# Knudsen, Mach and Reynolds: one gas, two lengths

**Student:** The Knudsen number is about molecules, while the Mach and Reynolds numbers are about flow. I don't see why one should follow from the other two.

**Lecturer:** They share the thermal speed. The sound speed and the viscosity both contain it, so it can be eliminated. First the definitions, for a flow of speed $u>0$ and a chosen length $L$:

$$\mathrm{Kn}=\frac{\lambda}{L},\qquad \mathrm{Ma}=\frac{u}{a},\qquad \mathrm{Re}=\frac{\rho u L}{\eta}.$$

Here $\lambda$ is the mean free path between gas–gas collisions, $a$ the sound speed, $\rho$ the mass density and $\eta$ the shear viscosity. The same $L$ stands in Kn and Re.

The premises are these:

1. The gas is dilute and ideal, with one species of molecular mass $m$: $p=nkT$ and $\rho=nm$, where $n$ is the number density and $k$ the Boltzmann constant.
2. In the frame moving with the gas, the velocities are Maxwellian at temperature $T$.
3. Molecules collide as hard spheres of fixed diameter $d$.
4. Sound is isentropic, with a constant heat-capacity ratio $\gamma$.
5. The viscosity is $\eta=\tfrac12\rho\bar v\lambda$, where $\bar v$ is the mean thermal speed.

## The thermal speed and the free path

**Student:** Which thermal speed? There are several.

**Lecturer:** Premise 5 names the mean speed. From the Maxwell distribution,

$$\bar v=\int_0^\infty v\,4\pi v^2\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mv^2/2kT}\,dv .$$

With $\int_0^\infty v^3e^{-bv^2}dv=1/(2b^2)$ and $b=m/2kT$, this gives

$$\bar v=\sqrt{\frac{8kT}{\pi m}} .$$

**Student:** And the free path? A molecule sweeps out a cylinder of cross-section $\pi d^2$, so I'd say $\lambda=1/(n\pi d^2)$.

**Lecturer:** That holds if the targets stand still. Here they move, so the collision rate contains the mean relative speed. Each component of the difference between two independent Maxwellian velocities is Gaussian, with variance $kT/m+kT/m=2kT/m$. That is a Maxwell distribution with $m$ replaced by $m/2$, so the mean relative speed is $\sqrt2\,\bar v$. The collision rate per molecule is therefore $\sqrt2\,n\pi d^2\bar v$. Dividing the distance travelled per unit time by the collisions per unit time gives

$$\lambda=\frac{\bar v}{\sqrt2\,n\pi d^2\bar v}=\frac{1}{\sqrt2\,\pi d^2 n}=\frac{kT}{\sqrt2\,\pi d^2p}.$$

The last step uses $n=p/kT$.

## The sound speed

**Student:** Sound is a collective motion. Why should its speed be tied to $\bar v$?

**Lecturer:** Because in an ideal gas both are fixed by $kT/m$. Along an isentrope with constant $\gamma$, $p=K\rho^\gamma$ with $K$ constant. Hence

$$a^2=\left(\frac{\partial p}{\partial\rho}\right)_s=\gamma K\rho^{\gamma-1}=\frac{\gamma p}{\rho}=\frac{\gamma kT}{m}.$$

Taking the ratio to the mean speed removes both $T$ and $m$:

$$\frac{a}{\bar v}=\sqrt{\frac{\gamma kT}{m}}\sqrt{\frac{\pi m}{8kT}}=\sqrt{\frac{\pi\gamma}{8}} .$$

## Putting them together

**Lecturer:** Solve premise 5 for the free path, $\lambda=2\eta/(\rho\bar v)$, and divide by $L$:

$$\mathrm{Kn}=\frac{2\eta}{\rho\bar vL}.$$

The definition of Re gives $\eta/(\rho L)=u/\mathrm{Re}$, and the definition of Ma gives $u=a\,\mathrm{Ma}$. So

$$\mathrm{Kn}=\frac{2u}{\bar v\,\mathrm{Re}}=2\,\frac{a}{\bar v}\,\frac{\mathrm{Ma}}{\mathrm{Re}}=2\sqrt{\frac{\pi\gamma}{8}}\,\frac{\mathrm{Ma}}{\mathrm{Re}} .$$

Taking the 2 under the root,

$$\boxed{\mathrm{Kn}=\sqrt{\frac{\pi\gamma}{2}}\;\frac{\mathrm{Ma}}{\mathrm{Re}}}$$

**Student:** Your factor rests on the one half in the viscosity. Suppose I prefer one third.

**Lecturer:** Then write $\eta=c\,\rho\bar v\lambda$ and repeat the steps. The result is

$$\mathrm{Kn}=\frac1c\sqrt{\frac{\pi\gamma}{8}}\,\frac{\mathrm{Ma}}{\mathrm{Re}} .$$

Going from $c=1/2$ to $c=1/3$ multiplies the prefactor by $3/2$. It also lowers $\eta$ to two thirds, which multiplies Re by $3/2$. The two changes cancel, and $\lambda/L$ stays where the collision count put it. The prefactor and the viscosity convention have to be quoted together.

**Student:** Now something worse. Your formula has Ma on top. If I blow the gas faster at the same pressure and temperature, it becomes more rarefied?

**Lecturer:** No, because Re also contains $u$:

$$\frac{\mathrm{Ma}}{\mathrm{Re}}=\frac{u}{a}\,\frac{\eta}{\rho uL}=\frac{\eta}{\rho aL}.$$

The flow speed has cancelled. At fixed $\gamma$, raising Ma at fixed Re does raise Kn, but then at least one of $\eta$, $\rho$, $a$ and $L$ must have changed as well.

## When the length is a boundary layer

**Student:** Near a wall the velocity changes over the boundary-layer thickness, not over the length of the wall. Shouldn't I compare $\lambda$ with that thickness?

**Lecturer:** Yes, if that is the gradient you are asking about. Take a steady laminar layer along a flat wall of length $L$, with outer speed $u$, no pressure gradient along the wall, and uniform $\rho$ and $\eta$. Let the layer be thin, $\delta\ll L$. Momentum carried along the wall changes at a rate of order $\rho u^2/L$ per unit volume. The viscous force per unit volume is of order $\eta u/\delta^2$. Setting the two scales equal defines $\delta$ up to a numerical factor:

$$\frac{\rho u^2}{L}=\frac{\eta u}{\delta^2}\quad\Rightarrow\quad \delta^2=\frac{\eta L}{\rho u}=\frac{L^2}{\mathrm{Re}}\quad\Rightarrow\quad \delta=\frac{L}{\sqrt{\mathrm{Re}}} .$$

The thin-layer premise therefore means $\mathrm{Re}\gg1$. The Knudsen number on this thickness is

$$\mathrm{Kn}_\delta=\frac{\lambda}{\delta}=\mathrm{Kn}\,\sqrt{\mathrm{Re}}=\sqrt{\frac{\pi\gamma}{2}}\;\frac{\mathrm{Ma}}{\sqrt{\mathrm{Re}}} .$$

For a fixed $\gamma$ it scales as $\mathrm{Ma}/\sqrt{\mathrm{Re}}$. The prefactor belongs to the convention $\delta=L/\sqrt{\mathrm{Re}}$; a thickness defined as $B$ times larger divides it by $B$.

**Student:** But you told me to use the same length in Kn and Re. Now Kn has $\delta$ and Re has $L$.

**Lecturer:** Put $\delta$ in both and check. The Reynolds number on the thickness is $\mathrm{Re}_\delta=\rho u\delta/\eta=\mathrm{Re}\,\delta/L=\sqrt{\mathrm{Re}}$. The boxed relation then gives $\mathrm{Kn}_\delta=\sqrt{\pi\gamma/2}\,\mathrm{Ma}/\mathrm{Re}_\delta$, which is the same result.

## Regime boundaries

**Student:** On a chart of pressure against size, where do the regimes lie?

**Lecturer:** Name them by this convention: continuum below Kn = 0.01, slip from there to 0.1, transitional from there to 10, and free-molecular above. Insert the free path into $\mathrm{Kn}=\lambda/L$ and solve for the product of pressure and length:

$$pL=\frac{kT}{\sqrt2\,\pi d^2\,\mathrm{Kn}} .$$

For one gas at fixed $T$, each boundary value of Kn fixes one value of $pL$. With logarithmic axes, $\log p=\text{const}-\log L$, so the boundaries are parallel straight lines of slope $-1$.

**Student:** The boxed formula contains $\eta$ through Re. If the viscosity varied with pressure, would those lines bend?

**Lecturer:** In this model it doesn't vary with pressure. Put $\lambda$ into premise 5:

$$\eta=\frac12\,nm\bar v\,\frac{1}{\sqrt2\,\pi d^2n}=\frac{m\bar v}{2\sqrt2\,\pi d^2} .$$

The density cancels: halving it halves the number of carriers and doubles the distance each one carries its momentum. At fixed $T$, then, $\mathrm{Ma}/\mathrm{Re}=\eta/(\rho aL)$ varies as $1/(\rho L)$, hence as $1/(pL)$, in agreement with the lines.

## A trench and the chamber above it

**Student:** Try it on an etch tool. There is O₂ at 1 Pa in a chamber 30 cm across, and a trench 100 nm wide in the wafer. Same gas, same pressure. Surely it's the same regime?

**Lecturer:** Let's calculate. Take $T$ = 300 K and $m$ = 32 amu, and give the trench the same $p$ and $T$ as the chamber. The model needs three assumed parameters: a hard-sphere diameter $d$ = 0.36 nm, a flow speed $u$ = 10 m/s, and $f$ = 5 quadratic degrees of freedom per molecule, three of translation and two of rotation. Equipartition gives the heat capacities per molecule $c_V=fk/2$ and $c_p=c_V+k$, so $\gamma=(f+2)/f=7/5$.

The gas properties follow from the formulas above:

- mean speed $\bar v$ = 446 m/s and sound speed $a$ = 330 m/s;
- mean free path $\lambda$ = 7.19 mm;
- density $\rho$ = 1.28 × 10⁻⁵ kg/m³ and viscosity $\eta$ = 2.06 × 10⁻⁵ Pa s;
- Mach number Ma = 0.0303.

**Student:** What is a flow speed of 10 m/s doing inside a trench?

**Lecturer:** There it is a reference speed put into both Ma and Re, and it cancels from their ratio. I make no claim about the actual drift in the trench.

| Quantity | Chamber | Trench |
|---|---|---|
| $pL$ (Pa m) | 0.300 | 1.00 × 10⁻⁷ |
| Re | 1.87 | 6.24 × 10⁻⁷ |
| Kn from $\sqrt{\pi\gamma/2}\,\mathrm{Ma}/\mathrm{Re}$ | 0.0240 | 7.19 × 10⁴ |
| Kn from $\lambda/L$ | 0.0240 | 7.19 × 10⁴ |

The three boundaries lie at $pL$ = 0.719, 0.0719 and 7.19 × 10⁻⁴ Pa m, in order of rising Kn. The chamber falls between the first two, in the slip regime. The trench lies beyond the third, in the free-molecular regime.

Where do the chamber and the trench fall on your chart of pressure against size? The lines are the three regime boundaries for O₂ at 300 K with $d$ = 0.36 nm, and the two points mark the chamber and the trench at 1 Pa. Moving from the chamber to the trench at this pressure crosses the boundaries Kn = 0.1 and Kn = 10, so the change of length alone takes the gas from slip through the transitional regime to free-molecular flow.

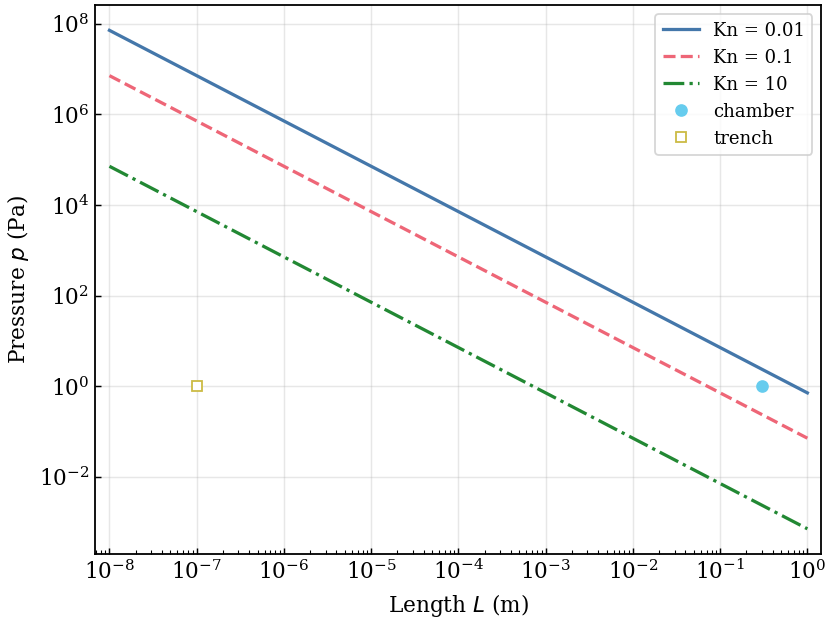

**Student:** Then I object to the trench column. Viscosity describes momentum passed on by collisions between molecules, and your free path is far longer than the trench is wide.

**Lecturer:** The objection is right about the stress law, which presumes that the velocity gradient hardly changes over one free path. With $\lambda>L$, that premise fails across the trench. The identity survives because its $\eta$ and $\lambda$ are properties of an unbounded gas at the same $n$ and $T$. Re in that column is a ratio built from those properties, not a description of viscous flow.

**Student:** Is there even a density in there?

**Lecturer:** As an average. A cube with the trench width as its edge holds $nL^3$ = 0.241 molecules on average, fewer than one, so $n$ has to be read as a mean over time or over many such cubes.

**Student:** And the boundary-layer formula in the chamber?

**Lecturer:** Its premise fails too. With the chamber's Re, $L/\sqrt{\mathrm{Re}}$ is 21.9 cm, more than half of the chamber's width, so there is no thin layer to which $\mathrm{Kn}_\delta$ could refer. The comparison that remains is $\lambda/L$: the same free path gives slip flow in the chamber and free-molecular flow in the trench.